An electric field drives the electrons of a dissolved molecule, and the solvent answers with a field of its own. How much of the solvent keeps up decides which permittivity $\varepsilon$ belongs in the response calculation. Here the solute is formaldehyde, treated with density-functional theory (LDA, small basis) in a spherical cavity. The solvent is a model with one orientational relaxation.

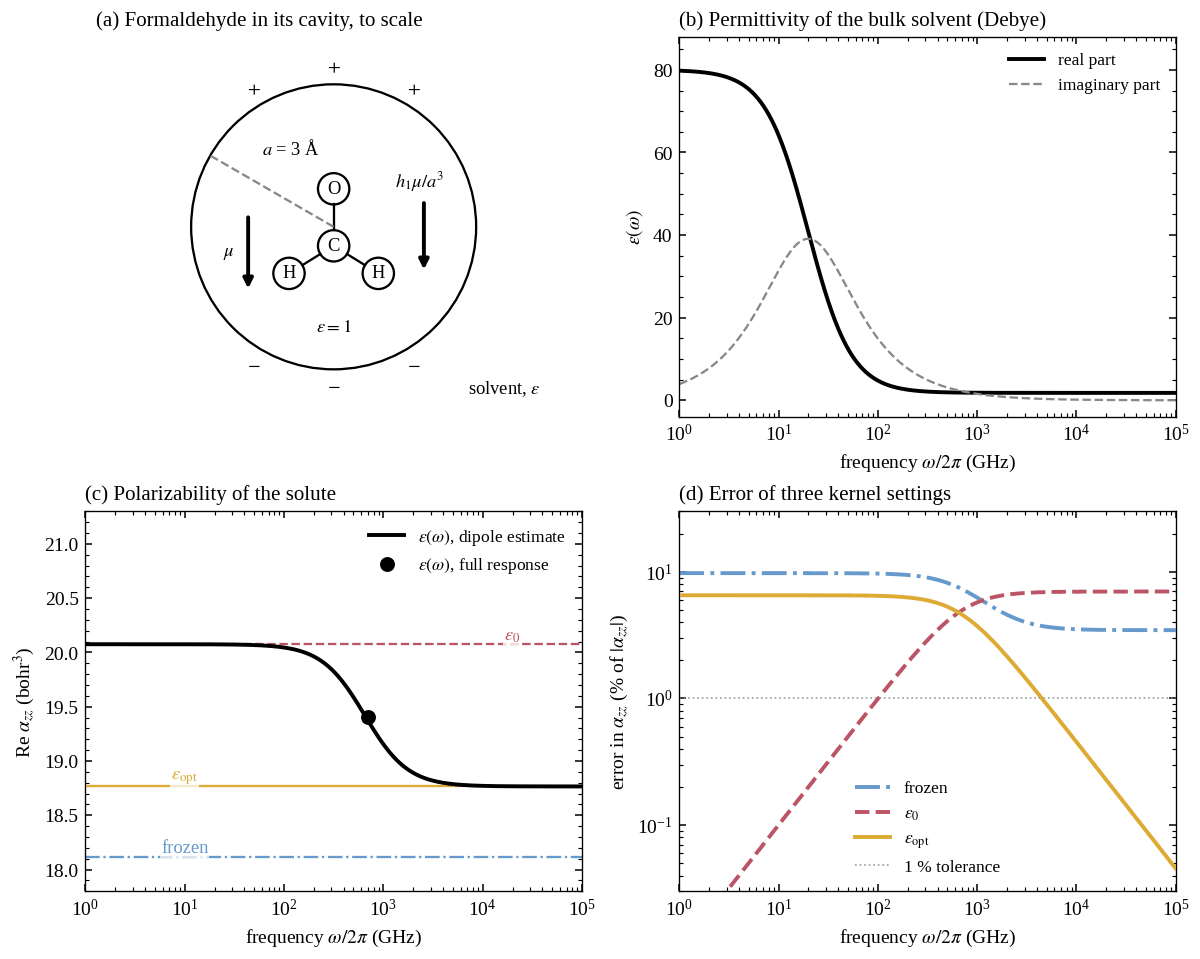

Start with the charges around the cavity in (a). Their field points along the dipole $\mu$ and strengthens it, so a responding solvent raises the polarizability $\alpha_{zz}$ above the "frozen" line in (c).

The strength of this feedback is

$$h_1=\frac{2(\varepsilon-1)}{2\varepsilon+1}=1-\frac{3}{2\varepsilon+1}.$$

It saturates: once $|\varepsilon|$ is large, more permittivity adds little. At 100 GHz, (b) gives $\varepsilon\approx5+15i$, so $|2\varepsilon+1|\approx32$ and $h_1$ is still within about 0.1 of its ceiling.

Inserting the Debye law into $h_1$ gives another single relaxation, faster by

$$\frac{2\varepsilon_0+1}{2\varepsilon_{\rm opt}+1}=\frac{161}{4.6}=35,$$

with $\varepsilon_0=80$ for the fully following solvent and $\varepsilon_{\rm opt}=1.8$ for its electrons alone. Multiply the frequency of the grey peak in (b) by 35 and you arrive at the dot in (c), halfway down the step.

Panel (c) shows only the real part, but a lagging solvent also shifts the phase. At 300 GHz the black curve lies about 1% below the $\varepsilon_0$ line, yet the error in (d), which includes the phase, is nearly 3%. The lag grows in proportion to frequency, hence the straight red rise.

To stay within 1% of the $\varepsilon(\omega)$ estimate, choose by the dotted line in (d):

- **Left of the red crossing:** use $\varepsilon_0$.
- **Right of the yellow crossing:** use $\varepsilon_{\rm opt}$.
- **Between them:** use the complex $\varepsilon(\omega)$. Where red and yellow meet, even the better constant is wrong by almost 5%.

The frozen setting never qualifies. In a real liquid, librations and vibrations also respond, so reserve $\varepsilon_{\rm opt}$ for frequencies above those motions too.